\section*{Which hydrogen pressure gives a tin EUV source the greatest average output, and how well do my readings fix it?}

\subsection*{Question}

I have a laboratory Sn plasma source whose collector mirror is protected by hydrogen. More gas makes the mirror last longer, but it also absorbs more of the EUV light. Replacing a mirror takes $t=$ 24 h, and the source is off during that time.

These are my readings. They were made up for this exercise and rounded as data are. The transmission $\tau$ is the in-band power with gas divided by the power without gas, and each ratio has its own gas-free reading. The life $L$ is the number of operating hours until the mirror must be replaced.

\begin{center}
\begin{tabular}{ccc}
\hline
Pressure $p$ (Pa) & Transmission $\tau$ & Life $L$ (h)\\
\hline
0 & 1 (by definition) & 1.0\\
40 & 0.856 & 7.1\\
80 & 0.721 & 57\\
120 & 0.622 & 390\\
\hline
\end{tabular}
\end{center}

The standard deviation of $\ln\tau$ is $\sigma_\tau=$ 0.010 for each of the three measured ratios. That of $\ln L$ is $\sigma_L=$ 0.10 for each of the four lives. Rounding is included, and all the errors are independent with zero mean.

I want to use the model
\begin{equation}
\tau(p)=e^{-ap},\qquad L(p)=T e^{sp},
\end{equation}
with $a$, $s$ and $T$ positive and unknown. What are these parameters, at what pressure should I run, and how do the errors in my readings carry through to that pressure and to the output I can expect?

\subsection*{Answer}

\textbf{1. What has to be maximised}

Take the power leaving the plasma and the reflectivity of the mirror as constant during operation and independent of pressure. One cycle consists of $L(p)$ hours of operation and $t$ hours of replacement. Relative to uninterrupted operation without gas, the average output is
\begin{equation}
F(p)=e^{-ap}\,\frac{L(p)}{L(p)+t}
=\frac{e^{-ap}}{1+(t/T)e^{-sp}} .
\end{equation}

Let $u(p)=t/[L(p)+t]$ be the fraction of time spent on replacement. Then
\begin{equation}
\frac{d\ln F}{dp}=-a+s\,u(p).
\end{equation}
Since $L$ grows with $p$, $u$ falls, and the derivative can change sign at most once, from plus to minus. A maximum at positive pressure therefore requires a positive derivative at $p=0$, which means $st/(T+t)>a$, or equivalently $(t/T)(s-a)>a$. In that case $u=a/s$ at the maximum, and
\begin{equation}
p^*=\frac1s\ln\!\left[\frac tT\,\frac{s-a}{a}\right].
\end{equation}
If $s\le a$, or if the logarithm is not positive, the derivative is negative at every $p>0$ and the best pressure is $p^*=0$.

Two consequences help in reading the result. At an optimum with $p^*>0$, the source operates for a fraction $1-a/s$ of the time, and each mirror lasts
\begin{equation}
L(p^*)=t\left(\frac sa-1\right).
\end{equation}
Neither expression contains $T$. The unprotected life affects the pressure at which this balance is reached, but not the balance itself.

\textbf{2. The parameters from the readings}

Taking logarithms makes both laws linear. The transmission line passes through the origin, so least squares gives
\begin{equation}
a=-\frac{\sum_i p_i\ln\tau_i}{\sum_i p_i^2},\qquad
\sigma_a=\frac{\sigma_\tau}{\sqrt{\sum_i p_i^2}},
\end{equation}
where the sums run over the three measured ratios.

For the $n=4$ lives, it pays to measure pressure from its mean $\bar p=$ 60 Pa and to write $\ln L=m+s(p-\bar p)$. With $S=\sum_i(p_i-\bar p)^2$, least squares gives
\begin{equation}
m=\frac1n\sum_i\ln L_i,\qquad
s=\frac1S\sum_i(p_i-\bar p)\ln L_i,\qquad
T=e^{m-s\bar p}.
\end{equation}
The errors of $m$ and $s$ are
\begin{equation}
\sigma_m=\frac{\sigma_L}{\sqrt n},\qquad
\sigma_s=\frac{\sigma_L}{\sqrt S}.
\end{equation}
Their covariance is $\sigma_L^2\sum_i(p_i-\bar p)/(nS)=0$. This is the reason for the centring: $\ln T$ and $s$ are correlated, whereas $m$ and $s$ are not.

The readings give

\begin{center}
\begin{tabular}{lcc}
\hline
Parameter & Estimate & Standard error\\
\hline
$a$ (kPa$^{-1}$) & 3.99 & 0.07\\
$s$ (kPa$^{-1}$) & 50.0 & 1.1\\
$T$ (h) & 1.00 & 0.08\\
\hline
\end{tabular}
\end{center}

The error of $T$ follows to first order from $\sigma_{\ln T}^2=\sigma_m^2+\bar p^2\sigma_s^2$. Every residual in $\ln\tau$ is smaller than $\sigma_\tau$, and every residual in $\ln L$ is smaller than $\sigma_L$, so the stated errors leave room for both straight lines.

\textbf{3. The pressure to use}

The argument of the logarithm in $p^*$ is 278. It exceeds one, so the optimum lies at a positive pressure:
\begin{equation}
p^*=\text{112.6 Pa}.
\end{equation}
This lies inside the range of your test pressures. There the fitted model gives a transmission of 0.638, a mirror life of 277 h and an operating fraction of 0.920. The average output is $F(p^*)=$ 0.587, compared with 0.040 without gas.

The average output $F(p)$ is compared here with its two factors, the transmission $\tau(p)$ and the operating fraction $1-u(p)$, for the fitted $a$, $s$ and $T$ and a replacement time of 24 h. At low pressure the output rises with the operating fraction; beyond $p^*$ that fraction levels off near one, and the output falls with the transmission. Above 120 Pa, your highest test pressure, the curves are extrapolations of the fit.

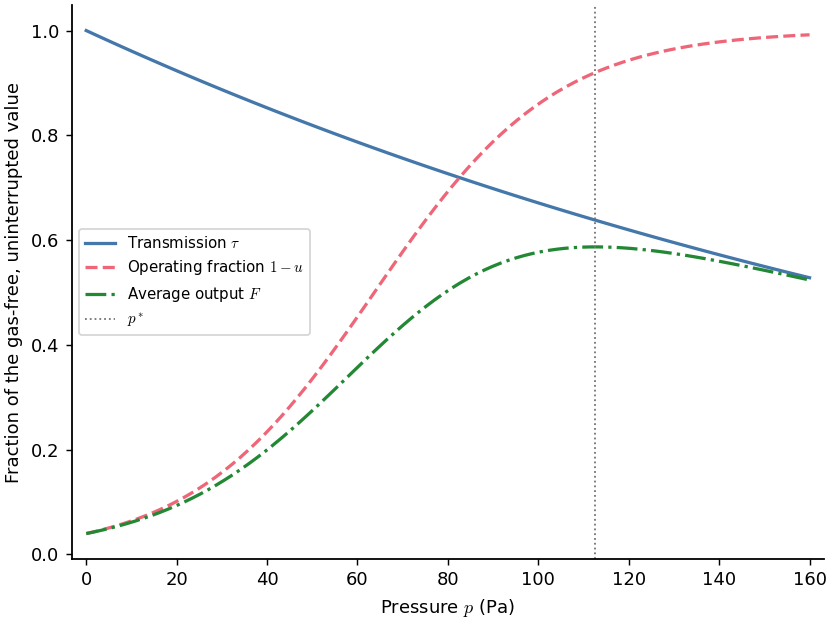

\textbf{4. How errors reach the pressure}

Substituting $\ln T=m-s\bar p$ into the optimum gives, with $t$ measured in the same unit as $L$,
\begin{equation}
p^*-\bar p=\frac1s\left[\ln t-m+\ln\frac{s-a}{a}\right].
\end{equation}
The three derivatives are
\begin{equation}
\frac{\partial p^*}{\partial a}=-\frac1{a(s-a)},\qquad
\frac{\partial p^*}{\partial m}=-\frac1s,
\end{equation}
\begin{equation}
\frac{\partial p^*}{\partial s}=\frac1s\left[\frac1{s-a}-(p^*-\bar p)\right].
\end{equation}
The estimates of $a$, $m$ and $s$ are uncorrelated, so to first order in the errors
\begin{equation}
\sigma_{p^*}^2=\frac{\sigma_a^2}{a^2(s-a)^2}
+\frac{\sigma_L^2}{n s^2}
+\frac{\sigma_L^2}{S s^2}\left[\frac1{s-a}-(p^*-\bar p)\right]^2 .
\end{equation}

The square roots of the three terms are

\begin{center}
\begin{tabular}{lc}
\hline
Source of error & Contribution to $\sigma_{p^*}$ (Pa)\\
\hline
Absorption coefficient $a$ & 0.36\\
Mean log-life $m$ & 1.00\\
Slope $s$ & 0.69\\
\hline
Root of the sum of squares & 1.27\\
\hline
\end{tabular}
\end{center}

Your answer is therefore $p^*=$ 112.6 Pa with a standard error of 1.3 Pa. The life tests contribute more than the transmission readings.

The last bracket also says where to put the life tests. A slope error acts in two ways: it changes the balance between absorption and lifetime, and it tilts the life line about $\bar p$. The two effects cancel to first order when
\begin{equation}
\bar p=p^*-\frac1{s-a},
\end{equation}
which is 90.9 Pa for the fitted parameters. Moving all four test pressures up by 30.9 Pa would leave $S$ unchanged and lower $\sigma_{p^*}$ to 1.07 Pa. The price is time, because the same move multiplies each expected life by $e^{s\Delta p}=$ 4.7, where $\Delta p$ is the shift.

\textbf{5. What a wrong pressure costs}

Suppose you run at $p^*+\delta$, where $p^*$ is the optimum for the true parameters. Inserting $u(p^*)=a/s$ into $F$ gives
\begin{equation}
\frac{F(p^*+\delta)}{F(p^*)}
=\frac{e^{-a\delta}}{(1-a/s)+(a/s)e^{-s\delta}} .
\end{equation}
The denominator is a weighted arithmetic mean of $1$ and $e^{-s\delta}$. The numerator is their geometric mean with the same weights. The ratio therefore never exceeds one, which confirms the maximum without a second derivative.

For small $\delta$, expansion of the logarithm gives
\begin{equation}
\ln\frac{F(p^*+\delta)}{F(p^*)}
=-\frac{a(s-a)}2\,\delta^2
+\frac{a(s-a)(s-2a)}6\,\delta^3+\dots
\end{equation}
With $\delta$ of zero mean and standard deviation $\sigma_{p^*}$, the mean fractional loss to second order is $a(s-a)\sigma_{p^*}^2/2$, or 0.015 percent for your readings.

The cubic term shows which side is safer. Your fit has $s>2a$, so for small errors too little gas costs more than too much. For a deviation of 10 Pa, the full ratio gives a loss of 1.05 percent on the low side and 0.80 percent on the high side.

\textbf{6. How errors reach the predicted output}

The predicted best output is $F^*=F(p^*)$. Its derivative with respect to pressure vanishes, so a small change in $p^*$ has no first-order effect on it. What remains is the direct dependence on the parameters:
\begin{equation}
d\ln F^*=-p^*\,da+\frac as\left[dm+(p^*-\bar p)\,ds\right].
\end{equation}
Hence
\begin{equation}
\sigma_{\ln F^*}^2=p^{*2}\sigma_a^2+
\frac{a^2}{s^2}\,\sigma_L^2\left[\frac1n+\frac{(p^*-\bar p)^2}{S}\right].
\end{equation}
The transmission readings contribute 0.75 percent and the life tests 0.62 percent, which combine to 0.97 percent. The order of importance is now reversed: the life tests dominate the error of the pressure, while the transmission readings dominate the error of the output. At the optimum, a small fractional change in life changes the output by $a/s$ times that fraction.

\textbf{Result.} Run at 113 Pa. Within the model and your stated errors, the average output there is 0.587 of the uninterrupted gas-free output, with a standard error of 0.006. If better readings are the aim, repeat the life tests to fix the pressure and the transmission measurements to fix the output.